OPES FIXED POINT AND BARRIER PARAMETER: LIMITS AND SCALING

1. Conventions

A collective variable s lies in an interval of length L. Its unbiased canonical density P(s) is continuous, positive, normalised and not constant. The free energy is F(s) = −kT ln P(s) + const, and β = 1/kT. A bias V(s) added to the potential energy changes the sampled density to

  p = P e^(−βV)/C,  C = ∫ P e^(−βV) ds.  (1)

OPES (on-the-fly probability enhanced sampling) builds the bias from an estimate P̂ of P:

  V = a kT ln(P̂/Z + ε),  a = 1 − 1/γ,  ε = exp(−βΔE/a).  (2)

Here γ > 1 is the bias factor and ΔE > 0 the barrier parameter, so a and ε lie between 0 and 1. Z is the mean of P̂ over the explored range. Premise: the whole interval has been explored, so Z = 1/L.

The estimate is a weighted sum of kernels centred on the samples s_j:

  P̂(s) = Σ w_j K(s, s_j) / Σ w_j,  w_j = exp(βV(s_j)).

K is a Gaussian of standard deviation h, reflected at the ends so that it integrates to 1.

2. Fixed point and floor

Hold V fixed and let the sampling be ergodic. For a long run the sums become averages over p. By (1), p e^(βV) = P/C, and C cancels in the ratio:

  P̂(s) → ∫ K(s, s′) P(s′) ds′ ≡ P_h(s).

The limit does not depend on V. The update therefore has one fixed point, namely (2) with P̂ = P_h. It samples

  p ∝ P (P_h/Z + ε)^(−a),  and for h → 0,  p ∝ P (P/Z + ε)^(−a).  (3)

Since P̂ > 0, every bias of the form (2) obeys

  V > a kT ln ε = −ΔE.

So ΔE sets a floor under the bias, and every weight exceeds e^(−βΔE). Take h → 0 from here on, except where h is named.

3. Dimensional analysis

P and Z both have the dimension 1/s. Hence x = P/Z and ε are pure numbers, and a linear rescaling of s leaves V unchanged.

Let B = F_max − F_min. The five quantities kT, B, ΔE, L and h carry two dimensions, energy and that of s, and so form three groups. For a given shape of F the parameters are

  b = βB,  δ = βΔE,  h/L,  and γ.

Put f = β(F − F_min), which runs from 0 to b. Then

  x = e^(λ − f),  λ = ln(P_max/Z) = −ln[(1/L) ∫ e^(−f) ds].

The mean of e^(−f) lies between e^(−b) and 1, so 0 < λ < b. The length L e^(−λ) is the thermal width of the wells taken together.

The two terms in the logarithm of (2) are equal, x = ε, at the height

  f_c = λ + δ/a.  (4)

The reduced bias v = βV becomes

  v = −δ + a ln(1 + e^(f_c − f)).

4. Low and high free energy

Write p ∝ e^(−g), with g = f + v. Two equivalent forms:

  g = f/γ + aλ + a ln(1 + e^(f − f_c))
   = f − δ + a ln(1 + e^(f_c − f)).  (5)

Expand each with ln(1 + y) = y + O(y²).

Well-tempered side, f_c − f ≫ 1, that is x ≫ ε:

  g ≈ f/γ + aλ + a e^(f − f_c),  p ∝ P^(1/γ) (1 − aε/x + …).

Free-energy differences are divided by γ.

Floor side, f − f_c ≫ 1, that is x ≪ ε:

  g ≈ f − δ + a e^(f_c − f),  p ∝ P (1 − ax/ε + …).

The bias tends to a constant, and free-energy differences keep their full size.

Crossover: the two asymptotes meet at f_c, where g lies a ln 2 above them. The slope is

  dg/df = 1 − a/(1 + e^(f − f_c)).

It rises from 1/γ to 1, and covers the stretch from 1/10 to 9/10 of that rise in Δf = 2 ln 9 = 4.39, whatever γ and δ are. The slope is positive, so p has its maxima and minima where P has them.

5. The barrier parameter

The barrier left in the biased run is b_res = g(f = b) − g(f = 0). From (5),

  b_res = b/γ + a ln[(1 + e^(b − f_c))/(1 + e^(−f_c))].  (6)

With df_c/dδ = 1/a,

  db_res/dδ = −[1/(1 + e^(−f_c)) − 1/(1 + e^(b − f_c))].

This lies between −1 and 0: raising ΔE lowers the barrier, by less than the amount added. Three regimes follow.

(i) Small ΔE, δ ≪ a. Then ε → 1 and f_c → λ:

  b_res ≈ b − a ln[(1 + e^λ)/(1 + e^(λ − b))] − δ [1/(1 + e^(−λ)) − 1/(1 + e^(b − λ))].

A bias survives at ΔE → 0, namely v = a ln(1 + x).

(ii) Wells tempered, top on the floor: f_c ≫ 1 and b − f_c ≫ 1.

  b_res ≈ b − δ − aλ + a (e^(f_c − b) − e^(−f_c)).  (7)

To leading order the barrier falls by ΔE + aλkT, which is more than ΔE. The reason: the bias is −ΔE at the top but +aλkT in the deepest well.

(iii) Large ΔE, f_c − b ≫ 1:

  b_res ≈ b/γ + a (e^b − 1) e^(−f_c).

The well-tempered value is approached exponentially, on the scale a kT in ΔE.

The crossover between (ii) and (iii) is f_c = b, or

  ΔE_c = a (B − λkT) < B.  (8)

There b_res = b/γ + a ln 2 − a ln(1 + e^(−b)).

The choice ΔE = B gives f_c − b = λ + b/(γ − 1). With ln(1 + y) < y in (6),

  0 < b_res − b/γ < a exp[−λ − b/(γ − 1)].  (9)

6. The bias factor at fixed ΔE

Rewrite (4) as f_c = λ + δ + δ/(γ − 1). The crossover height falls as γ grows.

γ → 1, so a → 0. Here

  v = a(λ − f) + a ln(1 + ε/x).

The last term is at most a exp(b − λ − δ/a), which vanishes faster than any power of a. The bias switches off linearly in a and has the well-tempered form.

γ → ∞. Expand (2) in 1/γ, including the dependence of ε on a:

  v = ln(x + e^(−δ)) − (1/γ) [ln(x + e^(−δ)) + δ e^(−δ)/(x + e^(−δ))] + O(1/γ²).

In the limit p ∝ x/(x + e^(−δ)). This is flat for f well below λ + δ and Boltzmann-like well above it.

Crossover. If δ ≥ b − λ, then f_c > b for every γ. If δ < b − λ, the top passes to the floor side at

  γ_c = (b − λ)/(b − λ − δ).  (10)

If regime (ii) is reached and λ + δ ≫ 1, the regime persists at all larger γ. Then (7), without its exponential terms, shows that raising γ to infinity lowers b_res by a further λ/γ. A large γ cannot make up for a small ΔE.

7. The bandwidth

Premises: a harmonic well f = s²/(2u²), with u the thermal standard deviation, and P_h/Z ≫ ε. A half well at a reflecting end is equivalent to a full one.

Variances add under convolution, so P_h is a Gaussian of variance u²(1 + r), with r = h²/u². By (3), p is a Gaussian of inverse variance [1 − a/(1 + r)]/u². Call its variance γ_eff u²:

  γ_eff = γ (1 + r)/(1 + γr).  (11)

Narrow kernels, γr ≪ 1: γ_eff ≈ γ [1 − (γ − 1) r].

Wide kernels, r ≫ 1: γ_eff ≈ 1 + a/r, and the tempering is lost.

The crossover is at γr = 1, where γ_eff = (γ + 1)/2. It corresponds to

  h_c = u/√γ.

The scale is smaller than u because the sampled curvature is a difference: the bias has to cancel all but 1/γ of the curvature of f.

8. A model of ice Ih and liquid water at coexistence

Let s be the ice-like fraction of the molecules in a periodic cubic box of edge ℓ. Then L = 1, with liquid at s = 0 and ice Ih at s = 1. Assume wells of equal depth, and a barrier set by the two planar faces of an ice slab, each of free energy σ per area:

  f = b sin²(πs),  B = 2σℓ².

One integral serves throughout, with I₀ the modified Bessel function:

  M(c) = ∫₀¹ exp(−c sin²πs) ds = e^(−c/2) I₀(c/2).

The expansions of I₀ give ln M ≈ −c/2 + c²/16 for c ≪ 1, and M ≈ (πc)^(−1/2) [1 + 1/(4c)] for c ≫ 1. Since λ = −ln M(b):

  b ≪ 1:  λ ≈ b/2 − b²/16,
  b ≫ 1:  λ ≈ ½ ln(πb) − 1/(4b).  (12)

Crossing time. Assume overdamped diffusion in g with a constant coefficient D and a reflecting end at s = 0. The mean first-passage time to s = 1 is

  τ = (1/D) ∫₀¹ ds e^(g(s)) ∫₀^s ds′ e^(−g(s′)).

Because g(s) = g(1 − s), the inner integrals at s and 1 − s add up to the full integral. With τ₀ = 1/(2D), the time for a flat profile,

  τ/τ₀ = ∫₀¹ e^g ds · ∫₀¹ e^(−g) ds.  (13)

For ε → 0, g = f/γ + const and τ/τ₀ = I₀(b/(2γ))². Its limits:

  γ ≪ b:  τ/τ₀ ≈ [γ/(πb)] e^(b/γ) [1 + γ/(2b)],
  γ ≫ b:  τ/τ₀ ≈ 1 + b²/(8γ²).

Activated crossing turns into free diffusion at γ of order b.

Cost of the weights. Define the effective sample fraction η = ⟨w⟩²/⟨w²⟩, with averages over p. By (1), ⟨w⟩ = 1/C and ⟨w²⟩ = (1/C) ∫ P e^v ds, so

  η = 1/[∫ P e^(−v) ds · ∫ P e^v ds].  (14)

For ε → 0 this is η = M(b)²/[M(b/γ) M((1 + a)b)]. For b ≫ 1 its limits are

  γ ≪ b:  η ≈ √(1 − a²) [1 − a²/(2b(1 − a²))],
  γ ≫ b:  η ≈ √(2/(πb)) [1 + b/(2γ) + 3/(8b)].

At large γ, √(1 − a²) ≈ √(2/γ), so the two leading terms meet at γ ≈ πb.

9. Numbers for the model

Assume a coexistence temperature of 270 K, σ = 0.03 J/m² and ℓ = 2 nm. All results below are the model's. Energies are per mole, and γ = 20.

Then kT = 2.24 kJ/mol, B = 144.5 kJ/mol, b = 64.4 and λ = 2.65. By (8), ΔE_c = 131.7 kJ/mol. For ε → 0 the limits are b_res = 3.22, τ/τ₀ = 3.10 and η = 0.281.

At finite ΔE, from (2), (4), (6), (13) and (14):

  ΔE (kJ/mol) | ε | f_c | b_res | τ/τ₀ | η
  100 | 4.3 × 10⁻²¹ | 49.5 | 17.3 | 7.86 × 10⁵ | 0.295
  120 | 3.7 × 10⁻²⁵ | 58.9 | 8.41 | 112 | 0.287
  130 | 3.4 × 10⁻²⁷ | 63.6 | 4.31 | 4.28 | 0.283
  140 | 3.1 × 10⁻²⁹ | 68.3 | 3.24 | 3.11 | 0.281
  160 | 2.6 × 10⁻³³ | 77.7 | 3.22 | 3.10 | 0.281

The first three rows lie below ΔE_c, the last two above it. From the first row to the last, τ falls by a factor of 2.5 × 10⁵, while η falls by 4.8 percent. For ΔE = B, (9) bounds the excess of b_res over b/γ by 0.0023.

The residual barrier falls along a straight line as ΔE grows, bends at ΔE_c, and has levelled off at the well-tempered value b/γ = 3.22 by the time ΔE reaches B. The plot shows (6) for b = 64.4 and γ = 20 at 270 K, together with the leading terms b − δ − aλ of (7). That line crosses b/γ at ΔE_c, where the full result lies above both by about a ln 2 = 0.66.

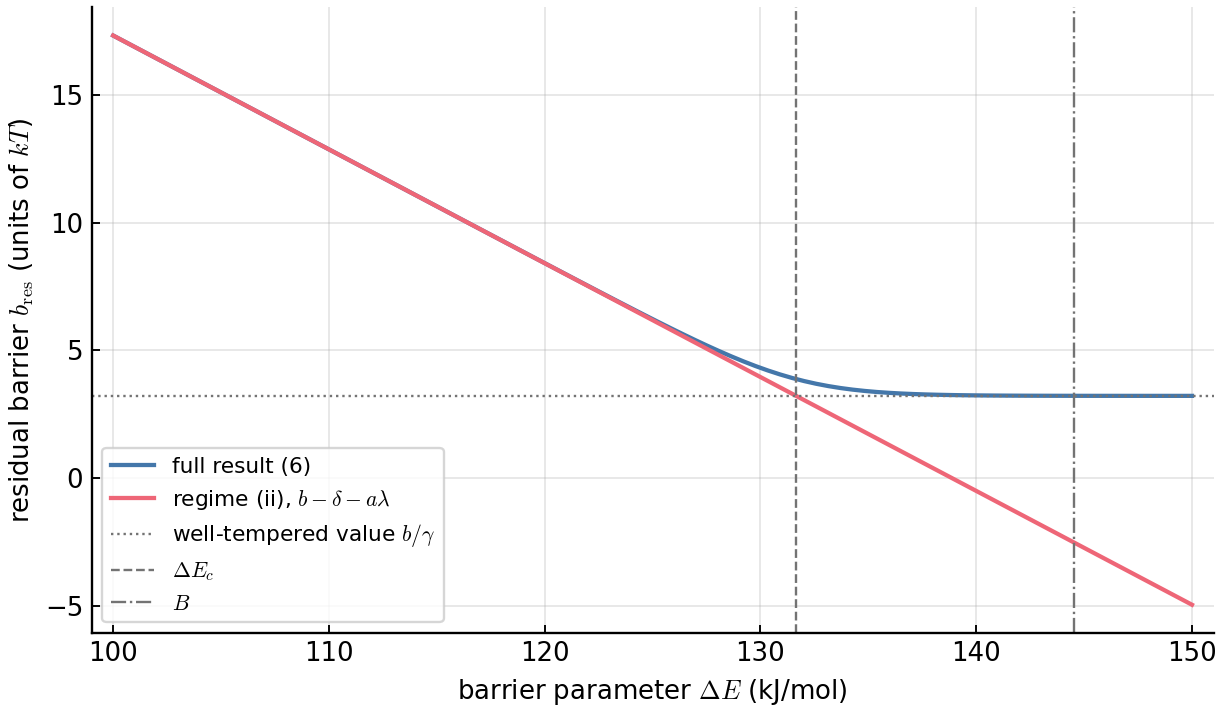

In the first row the floor side covers a fraction (2/π) arccos √(f_c/b) = 0.319 of the interval. For this row (10) gives γ_c = 3.59, and γ → ∞ would lower b_res by a further 0.13.

Bandwidth. In the harmonic approximation to the wells, u = (2π²b)^(−1/2) = 0.0281, so h_c = 0.00627. A bandwidth h = 0.01 gives γ_eff = 6.36 by (11), in place of 20.

10. Scaling with system size

At fixed density and temperature, b ∝ ℓ² ∝ N^(2/3) for N molecules. For b ≫ 1, (8) and (12) give

  ΔE_c ≈ a [2σℓ² − ½ kT ln(πb)].

Keep ΔE = 160 kJ/mol and γ = 20, and enlarge the box. The crossover f_c = b is reached at ℓ = 2.20 nm. In an assumed box of ℓ = 3 nm, b = 145 and b_res = 70.7, against a well-tempered value of 7.24. That box has ΔE_c = 302 kJ/mol.

To hold τ/τ₀ fixed in regime (iii) and for h → 0 as N grows, b/γ must stay fixed. At large b this requires:

  γ ∝ N^(2/3),
  ΔE above ΔE_c, which grows as N^(2/3) to leading order.

The effective sample fraction then falls as η ≈ √(2/(πb))/M(b/γ) ∝ N^(−1/3), and the crossover bandwidth as h_c = (2π²bγ)^(−1/2) ∝ N^(−2/3).